Heat stored in the thermal barriers of a thermally assisted junction

The law and its assumption

A tunnel junction of heat capacity C is heated by a constant power P from t = 0. Let θ(t) be its temperature rise above the surroundings and Rth the thermal resistance between them. If the path that carries the heat away stores none of it, the heat balance is

C dθ/dt + θ/Rth = P, θ(0) = 0.

Its solution is θ = P Rth [1 − exp(−t/τ)], with τ = Rth C. Reaching a write temperature rise ΔT at the end of a pulse of length t therefore takes the power

P₀ = ΔT / {Rth [1 − exp(−t/τ)]}

and the energy E₀ = P₀t. With u = t/τ the energy is

E₀ = C ΔT u/[1 − exp(−u)].

The derivative of u/[1 − exp(−u)] has the sign of 1 − (1 + u)exp(−u), which is positive for u > 0 because exp(u) > 1 + u. The energy thus rises with t from its limit C ΔT at t → 0, while the power falls towards ΔT/Rth.

The assumption examined here is that the heat path has resistance but no heat capacity. It enters in the term θ/Rth: the heat flow out of the junction is set equal to its steady value for the present θ. Thermal barriers of GeSbTe, added to triple Rth, have a volume that must itself be warmed. During the pulse the flow out of the junction then exceeds θ/Rth.

Model of the barriers

One identical barrier lies above the junction and one below it. The following premises hold throughout:

- The junction is isothermal, and all of P is released in it.
- Heat flows along the stack axis, with no loss through the side walls.
- All thermal properties are constant.
- The paths beyond the two barriers are identical and have resistance but no heat capacity.

By symmetry the two sides carry the same temperature profile, so their flows can be added. The barriers together have heat capacity Cb and, in parallel, resistance Rb. The rest of the path has resistance R₀, which is also the total resistance before the barriers are added. Hence Rth = R₀ + Rb, and tripling means Rb = 2R₀.

Let x run from 0 at the junction to 1 at the outer face of a barrier, and let T(x,t) be the temperature rise inside it. Then

Cb ∂T/∂t = (1/Rb) ∂²T/∂x²,

with T(0,t) = θ(t) and, at the outer face, −(1/Rb) ∂T/∂x = T/R₀. The flow out of the junction is J = −(1/Rb) ∂T/∂x at x = 0.

An integrated heat balance

In the steady state the profile is T = φ(x)θ, where

φ(x) = 1 − (1 − r)x, r = R₀/Rth.

Multiply the heat equation by φ and integrate over x. Two integrations by parts, with φ″ = 0, leave boundary terms. Those at x = 1 cancel, because φ and T obey the same condition there. Those at x = 0 give

J = θ/Rth + Cb d/dt ∫₀¹ φT dx.

Insert this in C dθ/dt = P − J and integrate from 0 to t:

Pt = Cθ(t) + (1/Rth) ∫₀ᵗ θ dt′ + Cb ∫₀¹ φT dx.

No approximation has been made so far. The last term is what the assumption leaves out.

The first correction

Now expand in Cb at fixed Rb, R₀, C and t > 0. The difference δ = T − φθ vanishes at x = 0 and obeys

τb ∂δ/∂t = ∂²δ/∂x² − τb φ dθ/dt, τb = Rb Cb.

Its source is bounded, since 0 ≤ dθ/dt ≤ P/C, so δ is of order τb P/C, that is, of first order in Cb. In the last term of the balance, which already carries a factor Cb, T can therefore be replaced by φθ to first order. This gives

∫₀¹ φT dx → gθ, g = ∫₀¹ φ² dx = (1 + r + r²)/3.

Differentiating the balance again yields

(C + gCb) dθ/dt + θ/Rth = P.

To this order the barriers add the fraction g of their heat capacity to that of the junction. One factor φ comes from the local temperature rise, the other from the weight with which heat stored at x counts in the balance.

The required power follows from P₀ by the shift C → C + gCb. Since ln P₀ depends on C through −ln[1 − exp(−t/(Rth C))], its derivative is C ∂ln P₀/∂C = u/[exp(u) − 1]. Therefore

P = P₀ {1 + g (Cb/C) u/[exp(u) − 1]} + O(Cb²).

At given t the energy Pt has the same relative correction. The factor u/[exp(u) − 1] falls from 1 towards 0 as u grows. A long pulse still needs the power ΔT/Rth, because barriers that have reached their steady profile take up no more heat.

For a tripled resistance r = 1/3, and so g = 13/27.

The limit of very short pulses

The expansion keeps t fixed while τb goes to zero. The opposite order, t → 0 at fixed τb, needs its own calculation. Heat has then entered a thin layer of each barrier, which acts as a half-space. After a unit step of surface temperature, the two half-spaces together draw the flow √[Cb/(πRb t)]. To leading order the junction temperature rises linearly, θ = ΔT t′/t at time t′ within the pulse. Superposing steps gives

J(t′) = (ΔT/t) √(Cb/Rb) ∫₀^t′ dy/√(πy) = 2(ΔT/t) √[Cb t′/(πRb)].

Integrating J over the pulse and adding the heat in the junction gives

E = C ΔT {1 + [4/(3√π)] (Cb/C) √(t/τb) + …}.

The adiabatic limit of the energy is thus still C ΔT. What changes is the approach to it: the excess energy starts as √t, whereas in E₀ it starts as t. Letting u → 0 in the first-order law would instead give (C + gCb)ΔT. The first-order law was derived for τb → 0 at fixed t, so it does not cover the limit t → 0 at fixed τb.

Size of the correction for a tripled resistance

Take a model junction of diameter 50 nm and a write temperature rise of 150 K. The heated stack has an assumed thickness of 20 nm and an assumed volumetric heat capacity of 3 J/(cm³ K). Each model GeSbTe barrier has an assumed thickness of 10 nm, an assumed conductivity of 0.25 W/(m K) and an assumed volumetric heat capacity of 1.3 J/(cm³ K). All results below belong to this model.

With A the junction area, L the thickness of one barrier, k its conductivity and c its volumetric heat capacity, Rb = L/(2kA) and Cb = 2cAL. The condition Rb = 2R₀ then fixes R₀. The values are:

R₀ = 5.09 × 10⁶ K/W
Rth = 1.53 × 10⁷ K/W
C = 1.18 × 10⁻¹⁶ J/K
Cb = 5.11 × 10⁻¹⁷ J/K
τ = 1.80 ns
τb = 0.520 ns

The ratio Cb/C is 0.433, so the barriers add 20.9 % to the effective heat capacity.

Since Cb/C is not very small, the first-order result is compared with the full solution of the model. Write ε = Cb/C. A decaying mode has the form X(x) exp(−β²t/τb). The heat balance of the junction requires X′(0) = −(β²/ε)X(0), so with X(0) = 1

X = cos βx − (β/ε) sin βx.

The outer condition X′(1) = −2X(1) then gives

ε[cos β − (β/2) sin β] = β[(β/2) cos β + sin β].

The modes are orthogonal under the product ∫₀¹ XY dx + X(0)Y(0)/ε. Projecting the steady profile φ on mode n gives 2/(3βₙ²), so

θ(t) = P Rth [1 − Σ aₙ exp(−βₙ²t/τb)],
aₙ = 2/(3βₙ²Nₙ), Nₙ = 1/ε + ∫₀¹ Xₙ² dx.

The weights aₙ are positive, and they sum to 1 because θ(0) = 0. The modes from the third on therefore contribute less than exp(−β₃²t/τb) to the bracket, which is 5 × 10⁻²³ for the shortest pulse below. Two modes are kept, with β₁ = 0.488 and β₂ = 2.43. The required power is ΔT/Rth divided by the bracket.

Pulse of 1 ns:
P₀ = 23.0 µW; first-order increase 15.6 %; full increase 15.0 %; full power 26.5 µW.

Pulse of 2 ns:
P₀ = 14.6 µW; first-order increase 11.4 %; full increase 11.5 %; full power 16.3 µW.

Pulse of 5 ns:
P₀ = 10.5 µW; first-order increase 3.8 %; full increase 4.3 %; full power 10.9 µW.

For all three pulses the first-order increase lies within one percentage point of the full one.

The plot below shows both increases against the pulse length for the model junction, with τ = 1.80 ns and τb = 0.520 ns held fixed and a third mode kept in the full solution for the sake of the shortest pulses. The curves stay close together for the longer pulses but separate for short ones, where the first-order increase levels off towards gCb/C = 20.9 % while the full increase passes through a maximum and falls.

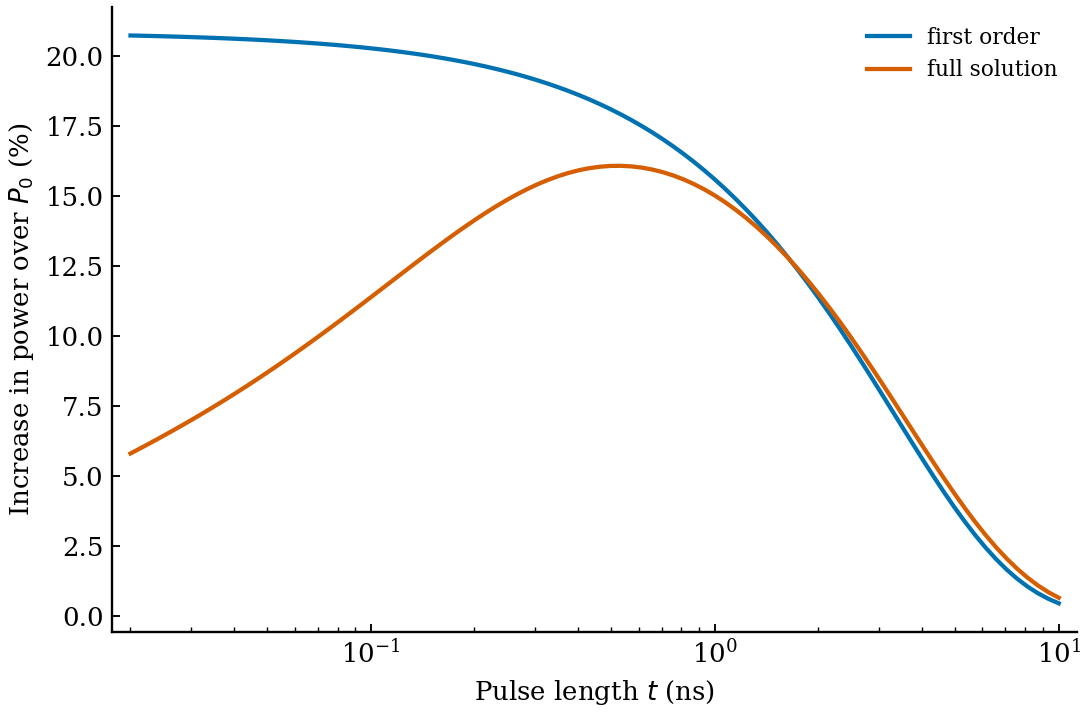

The stored heat also reduces what the barriers save. Without them, the 2 ns pulse needs 30.5 µW, from the original law with R₀ in place of Rth. If the barriers stored no heat, they would lower this power by a factor of 2.09. With their heat capacity included, the factor is 1.87. The energy of the pulse with barriers rises from 29.3 fJ to 32.6 fJ, against an adiabatic limit C ΔT of 17.7 fJ. The full factor of 3 in power is reached in the limit of long pulses, where the heat capacities of junction and barriers both drop out.